\section{Critical radius for opening a void in thin oxide}

\subsection{System and premises}

A flat silicon crystal carries an oxide film of uniform thickness $h$. A void is a hole through the whole film that lays bare the silicon beneath. The quantity sought is the reversible work $\Delta G(r)$ of making one hole of radius $r$ at a fixed position, starting from the closed film, so that $\Delta G(0)=0$. A positive $\Delta G$ is a cost. The derivation rests on the following premises.

\begin{enumerate}
\item The hole is a straight circular cylinder whose axis is normal to the film. Its floor is flat, and it lies far from other holes and from the edge of the film.
\item Oxide is removed by the reaction
\begin{equation}
\mathrm{SiO_2(film)}+\mathrm{Si(crystal)}\longrightarrow 2\,\mathrm{SiO(gas)} .
\label{eq:reaction}
\end{equation}
The silicon consumed comes evenly from the floor of the hole.
\item Temperature $T$ and total pressure are fixed. The crystal and the gas are so large that one hole leaves their chemical potentials unchanged. The gas is ideal, with partial pressure $p$ of SiO.
\item The solids are free of elastic strain energy. The oxide holds $n_{\mathrm{ox}}$ formula units $\mathrm{SiO_2}$ per volume and the crystal holds $n_{\mathrm{Si}}$ atoms per volume. The thickness $h$ is defined by the oxide content, so that $n_{\mathrm{ox}}h$ is the number of formula units per area of film.
\item Every surface and interface has a constant free energy per area, independent of $r$, of $h$ and of the direction around the hole axis. The edges where two surfaces meet carry no further energy.
\end{enumerate}

The free energies per area are $\gamma_{\mathrm{ox}}$ for the top of the oxide, $\gamma_{\mathrm{int}}$ for the interface between oxide and silicon, and $\gamma_{\mathrm{Si}}$ for the bare silicon floor. Each is an excess: the bulk contributions of the adjoining phases are subtracted, and excess atoms are counted at their reservoir values. These values are $\mu_{\mathrm{Si}}$ for silicon and $\mu_{\mathrm{SiO}}-\mu_{\mathrm{Si}}$ for oxygen, where $\mu_{\mathrm{Si}}$ belongs to the crystal and $\mu_{\mathrm{SiO}}$ to the gas. With this convention, atoms held at a surface are included in its $\gamma$ and need no separate term.

\subsection{Atoms removed and depth of the recess}

The hole removes a cylinder of oxide with volume $\pi r^2h$. The number of formula units removed is therefore
\begin{equation}
N=\pi r^2 h\,n_{\mathrm{ox}} .
\label{eq:N}
\end{equation}
Reaction \eqref{eq:reaction} consumes one silicon atom of the crystal for each formula unit. These $N$ atoms leave the floor evenly and lower it by a depth $d$, which follows from $\pi r^2 d\,n_{\mathrm{Si}}=N$:
\begin{equation}
d=\frac{n_{\mathrm{ox}}}{n_{\mathrm{Si}}}\,h .
\label{eq:d}
\end{equation}
The radius has cancelled, because both the silicon consumed and the floor area grow as $r^2$. The recess thus has the same depth for every radius.

\subsection{Chemical part of the work}

Removing $N$ formula units takes $N$ units from the oxide and $N$ atoms from the crystal, and adds $2N$ molecules to the gas. The bulk part of the work is
\begin{equation}
\Delta G_{\mathrm{bulk}}
=N\left(2\mu_{\mathrm{SiO}}-\mu_{\mathrm{SiO_2}}-\mu_{\mathrm{Si}}\right)
=-N\,\Delta\mu ,
\label{eq:bulk}
\end{equation}
where the free-energy gain per $\mathrm{SiO_2}$ removed is defined as
\begin{equation}
\Delta\mu=\mu_{\mathrm{SiO_2}}+\mu_{\mathrm{Si}}-2\mu_{\mathrm{SiO}} .
\label{eq:dmu}
\end{equation}
A positive $\Delta\mu$ means that the reaction lowers the bulk free energy.

The gain can be expressed through the SiO pressure. Let $p_{\mathrm e}$ be the partial pressure at which bulk oxide, crystal and gas are in equilibrium at the same temperature and total pressure, an inert carrier gas making up the difference between the partial pressures and the total. The chemical potentials of the two solids are then the same at $p$ and at $p_{\mathrm e}$. At $p_{\mathrm e}$ the right-hand side of \eqref{eq:dmu} vanishes, so that
\begin{equation}
\mu_{\mathrm{SiO_2}}+\mu_{\mathrm{Si}}=2\mu_{\mathrm{SiO}}(p_{\mathrm e}) .
\end{equation}
Inserting this sum into \eqref{eq:dmu} leaves twice the difference of the gas potential between the two pressures. For an ideal gas at constant temperature $d\mu_{\mathrm{SiO}}=k_{\mathrm B}T\,dp'/p'$, and hence
\begin{equation}
\Delta\mu
=2\int_{p}^{p_{\mathrm e}}\frac{k_{\mathrm B}T}{p'}\,dp'
=2k_{\mathrm B}T\ln\frac{p_{\mathrm e}}{p} .
\label{eq:pressure}
\end{equation}
The factor 2 stems from the two SiO molecules in \eqref{eq:reaction}. The gain is positive when $p<p_{\mathrm e}$.

\subsection{Interfacial part of the work}

Over the disk of area $\pi r^2$, the closed film has an oxide top surface and an interface with silicon. Opening the hole removes both and leaves a silicon floor of the same area. The change over the disk is
\begin{equation}
\Delta G_{\mathrm{disk}}=\pi r^2\,\Delta\gamma,
\qquad
\Delta\gamma=\gamma_{\mathrm{Si}}-\gamma_{\mathrm{ox}}-\gamma_{\mathrm{int}} .
\label{eq:disk}
\end{equation}
A positive $\Delta\gamma$ means that the bare floor costs more than the two surfaces it replaces.

The hole also creates a side wall. Its upper part is oxide of height $h$ and free energy $\gamma_{\mathrm w}$ per area. Its lower part is the silicon wall of the recess, of height $d$ and free energy $\gamma_{\mathrm r}$ per area. The perimeter is $2\pi r$, so that the side wall costs
\begin{equation}
\Delta G_{\mathrm{side}}
=2\pi r\left(h\gamma_{\mathrm w}+d\gamma_{\mathrm r}\right)
=2\pi r h\,\gamma_{\mathrm{side}} .
\end{equation}
With $d$ from \eqref{eq:d}, the effective side-wall energy per area of oxide wall is
\begin{equation}
\gamma_{\mathrm{side}}=\gamma_{\mathrm w}
+\frac{n_{\mathrm{ox}}}{n_{\mathrm{Si}}}\,\gamma_{\mathrm r} .
\label{eq:side}
\end{equation}
It depends neither on $r$ nor on $h$. The recess is thereby included without a new term in the radius. In what follows $\gamma_{\mathrm{side}}>0$.

\subsection{Critical radius and barrier}

The sum of the bulk, disk and side-wall parts, with $N$ from \eqref{eq:N}, is
\begin{equation}
\Delta G(r)=2\pi r h\gamma_{\mathrm{side}}
+\pi r^2\Delta\gamma-\pi r^2hn_{\mathrm{ox}}\Delta\mu .
\end{equation}
The last two terms share the factor $\pi r^2$. Collecting them gives
\begin{equation}
\Delta G(r)=2\pi r h\gamma_{\mathrm{side}}-\pi r^2D,
\label{eq:G}
\end{equation}
where
\begin{equation}
D=hn_{\mathrm{ox}}\Delta\mu+\gamma_{\mathrm{ox}}+\gamma_{\mathrm{int}}-\gamma_{\mathrm{Si}}
=hn_{\mathrm{ox}}\Delta\mu-\Delta\gamma .
\label{eq:D}
\end{equation}
The quantity $D$ is the net free-energy gain per area of film opened, before the side wall is paid for. Its first term is an energy per formula unit times a number of formula units per area, so that it has the dimension of the surface terms.

The derivative of \eqref{eq:G} is
\begin{equation}
\frac{d\Delta G}{dr}=2\pi\left(h\gamma_{\mathrm{side}}-rD\right).
\label{eq:slope}
\end{equation}
If $D\le0$, this slope is positive for every $r\geq0$. The work then rises without a maximum, and there is no critical radius. If $D>0$, the slope vanishes at
\begin{equation}
\boxed{\,r^*=\frac{h\gamma_{\mathrm{side}}}
{hn_{\mathrm{ox}}\Delta\mu+\gamma_{\mathrm{ox}}+\gamma_{\mathrm{int}}-\gamma_{\mathrm{Si}}}\,}
\label{eq:rstar}
\end{equation}
The second derivative is $-2\pi D<0$, so this point is a maximum. To find its height, use $h\gamma_{\mathrm{side}}=r^*D$ in \eqref{eq:G} and complete the square:
\begin{align}
\Delta G(r)&=\pi D\left(2rr^*-r^2\right)\nonumber\\
&=\pi D\,r^{*2}-\pi D\left(r-r^*\right)^2 .
\label{eq:square}
\end{align}
The second term is never positive and vanishes at $r=r^*$. The barrier is therefore the first term. One factor $r^*D$ can again be replaced by $h\gamma_{\mathrm{side}}$:
\begin{equation}
\boxed{\,\Delta G^*=\pi h\gamma_{\mathrm{side}}r^*
=\frac{\pi h^2\gamma_{\mathrm{side}}^2}{D}\,}
\label{eq:barrier}
\end{equation}
This is half the side-wall cost $2\pi r^*h\gamma_{\mathrm{side}}$ at the critical radius. The gain over the opened area has repaid the other half.

The sign of \eqref{eq:slope} separates two ranges. For $r<r^*$ the free energy falls when the hole closes. For $r>r^*$ it falls when the hole widens. The first line of \eqref{eq:square} shows that $\Delta G$ returns to zero at $r=2r^*$. Between $r^*$ and $2r^*$ a hole lowers its free energy by widening, although its total free energy is still above that of the closed film.

\subsection{The same result from one formula unit at the wall}

A local balance gives the critical radius without the total work. Let the wall move outward by $dr$. The number of formula units removed, the added oxide wall area and the added floor area are
\begin{equation}
dN=2\pi rhn_{\mathrm{ox}}\,dr,\qquad
dA_{\mathrm{side}}=2\pi h\,dr,\qquad
dA_{\mathrm{floor}}=2\pi r\,dr .
\end{equation}
Per formula unit removed, the wall area thus grows by $1/(n_{\mathrm{ox}}r)$ and the floor area by $1/(n_{\mathrm{ox}}h)$. The work per formula unit is
\begin{equation}
\frac{d\Delta G}{dN}=-\Delta\mu
+\frac{\gamma_{\mathrm{side}}}{n_{\mathrm{ox}}r}
+\frac{\Delta\gamma}{n_{\mathrm{ox}}h} .
\label{eq:unit}
\end{equation}
Setting it to zero and multiplying by $n_{\mathrm{ox}}h$ gives $h\gamma_{\mathrm{side}}/r=hn_{\mathrm{ox}}\Delta\mu-\Delta\gamma$, which is \eqref{eq:rstar}. Integrating \eqref{eq:unit} over $N$ from the closed film to the critical hole returns the barrier:
\begin{equation}
\int_0^{r^*}\left(\frac{\gamma_{\mathrm{side}}}{n_{\mathrm{ox}}r}
-\frac{D}{n_{\mathrm{ox}}h}\right)2\pi rhn_{\mathrm{ox}}\,dr
=2\pi h\gamma_{\mathrm{side}}r^*-\pi Dr^{*2}
=\pi h\gamma_{\mathrm{side}}r^* .
\end{equation}

Equation \eqref{eq:unit} also fixes the SiO pressure $p(r)$ at which a wall of radius $r$ is in equilibrium with the gas. With $\Delta\mu$ from \eqref{eq:pressure},
\begin{equation}
p(r)=p_{\mathrm e}\exp\left[-\frac{1}{2k_{\mathrm B}T}
\left(\frac{\gamma_{\mathrm{side}}}{n_{\mathrm{ox}}r}
+\frac{\Delta\gamma}{n_{\mathrm{ox}}h}\right)\right].
\label{eq:pr}
\end{equation}
With the free energies per area held at the same values as $p$ varies, this pressure rises with $r$, because the first term in the bracket falls. At a fixed gas pressure $p=p(r^*)$, a hole wider than $r^*$ has $p(r)>p$, and removal of oxide lowers its free energy. A narrower hole has $p(r)<p$, and the reverse reaction lowers its free energy. The equilibrium at $r^*$ is thus unstable, in agreement with the maximum found above.

\subsection{Why the circular hole gives the barrier}

Consider any straight-walled hole with opened area $A$ and total perimeter $L$. The argument that led to \eqref{eq:d} holds for any area, so the recess depth is unchanged, and
\begin{equation}
\Delta G=Lh\gamma_{\mathrm{side}}-AD .
\end{equation}
The isoperimetric inequality states that $L\ge2\sqrt{\pi A}$, with equality for a circle. Hence
\begin{equation}
\Delta G\ge2\sqrt{\pi A}\,h\gamma_{\mathrm{side}}-AD .
\end{equation}
A hole that grows continuously from zero area to an area above $\pi r^{*2}$ must pass through $A=\pi r^{*2}$. There the right-hand side equals $2\pi r^*h\gamma_{\mathrm{side}}-\pi r^{*2}D=\Delta G^*$. No such path can have a maximum below $\Delta G^*$, and the path through circular holes attains this value. Equation \eqref{eq:barrier} is therefore the lowest barrier among straight-walled holes under the stated premises.

\subsection{Dependence on gas pressure and thickness}

The condition $D>0$ reads $\Delta\mu>\Delta\gamma/(n_{\mathrm{ox}}h)$. By \eqref{eq:pressure} it is equivalent to
\begin{equation}
p<p_0,\qquad
p_0=p_{\mathrm e}\exp\left(-\frac{\Delta\gamma}{2n_{\mathrm{ox}}hk_{\mathrm B}T}\right),
\label{eq:p0}
\end{equation}
provided that the interfacial free energies are held at the same values as $p$ varies. For $\Delta\gamma>0$ the threshold $p_0$ lies below $p_{\mathrm e}$. A gas between the two pressures favours the bulk reaction but provides no critical radius, since the net cost $\Delta\gamma$ of exchanging the surfaces exceeds the chemical gain $hn_{\mathrm{ox}}\Delta\mu$ per area of film.

At fixed $\Delta\mu>0$, differentiating \eqref{eq:rstar} with respect to thickness gives
\begin{equation}
\frac{\partial r^*}{\partial h}
=\frac{\gamma_{\mathrm{side}}(D-hn_{\mathrm{ox}}\Delta\mu)}{D^2}
=-\frac{\gamma_{\mathrm{side}}\Delta\gamma}{D^2} .
\label{eq:drdh}
\end{equation}
For $\Delta\gamma>0$ a thicker film has a smaller critical radius. As $h$ grows, $r^*$ approaches $\gamma_{\mathrm{side}}/(n_{\mathrm{ox}}\Delta\mu)$, in which the floor no longer appears.

The barrier behaves differently, because the side wall becomes taller as the film thickens. From \eqref{eq:barrier},
\begin{equation}
\frac{\partial\Delta G^*}{\partial h}
=\frac{\pi\gamma_{\mathrm{side}}^2h
\left(hn_{\mathrm{ox}}\Delta\mu-2\Delta\gamma\right)}{D^2} .
\label{eq:dGdh}
\end{equation}
For $\Delta\gamma>0$ define
\begin{equation}
h_0=\frac{\Delta\gamma}{n_{\mathrm{ox}}\Delta\mu} .
\label{eq:h0}
\end{equation}
A critical radius exists for $h>h_0$. The derivative \eqref{eq:dGdh} is negative for $h_0<h<2h_0$ and positive for $h>2h_0$. The barrier thus has its minimum at $h=2h_0$, where $D=\Delta\gamma$ and
\begin{equation}
\Delta G^*_{\min}
=\frac{4\pi\gamma_{\mathrm{side}}^2\Delta\gamma}
{(n_{\mathrm{ox}}\Delta\mu)^2} .
\label{eq:min}
\end{equation}
For $\Delta\gamma\le0$ the derivative is positive at every $h>0$, and the barrier rises with thickness throughout.

\subsection{Numerical illustration}

The model system is a wet-chemical oxide film of thickness 0.7 nm on silicon at 800 $^\circ$C. All parameters in the following table are assumed, so that the results belong to this model.

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Value & Unit\\
\hline
$n_{\mathrm{ox}}$ & 22 & nm$^{-3}$\\
$n_{\mathrm{Si}}$ & 50 & nm$^{-3}$\\
$\gamma_{\mathrm{Si}}$ & 1.2 & J\,m$^{-2}$\\
$\gamma_{\mathrm{ox}}$ & 0.3 & J\,m$^{-2}$\\
$\gamma_{\mathrm{int}}$ & 0.2 & J\,m$^{-2}$\\
$\gamma_{\mathrm w}$ & 0.3 & J\,m$^{-2}$\\
$\gamma_{\mathrm r}$ & 1.2 & J\,m$^{-2}$\\
$p_{\mathrm e}/p$ & 20 & 1
\end{tabular}
\end{center}

Equation \eqref{eq:d} gives a recess of 0.308 nm, and \eqref{eq:side} gives $\gamma_{\mathrm{side}}=$ 0.828 J\,m$^{-2}$. The pressure ratio yields $\Delta\mu=$ 0.554 eV per $\mathrm{SiO_2}$ by \eqref{eq:pressure}. The chemical gain per area is then $hn_{\mathrm{ox}}\Delta\mu=$ 1.37 J\,m$^{-2}$, while the exchange of surfaces costs $\Delta\gamma=$ 0.700 J\,m$^{-2}$. Their difference is $D=$ 0.667 J\,m$^{-2}$. It is positive, so a critical radius exists. By \eqref{eq:p0} this requires $p_{\mathrm e}/p$ to exceed 4.64, which the assumed ratio does.

Equations \eqref{eq:rstar} and \eqref{eq:barrier} give
\begin{center}
$r^*=$ 0.869 nm, \qquad $\Delta G^*=$ 9.87 eV.
\end{center}
The critical radius is larger than the film thickness. The barrier equals 107 $k_{\mathrm B}T$, and the critical hole has lost 37 formula units of $\mathrm{SiO_2}$ according to \eqref{eq:N}. The total work returns to zero at a radius of 1.74 nm. At the same $\Delta\mu$, a critical radius exists only for thicknesses above $h_0=$ 0.358 nm by \eqref{eq:h0}, which lies below the thickness of the model film.

How does the SiO pressure decide whether a hole must shrink or can grow? The plot shows $\Delta G(r)$ from \eqref{eq:G} for three ratios $p_{\mathrm e}/p$, with the thickness of 0.7 nm, the temperature of 800 $^\circ$C and all other parameters of the table held fixed. At the smallest ratio, which lies below the threshold of 4.64, the work rises throughout, whereas at the two larger ratios it passes through a maximum, which is lower and lies at a smaller radius when the SiO pressure is lower.

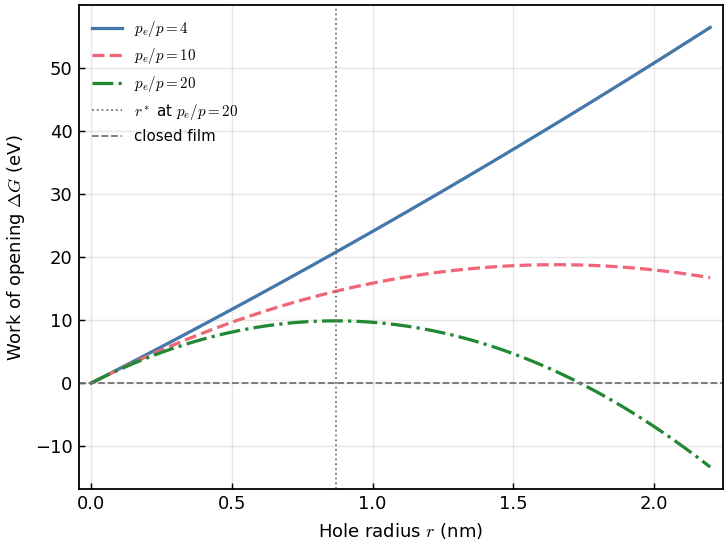

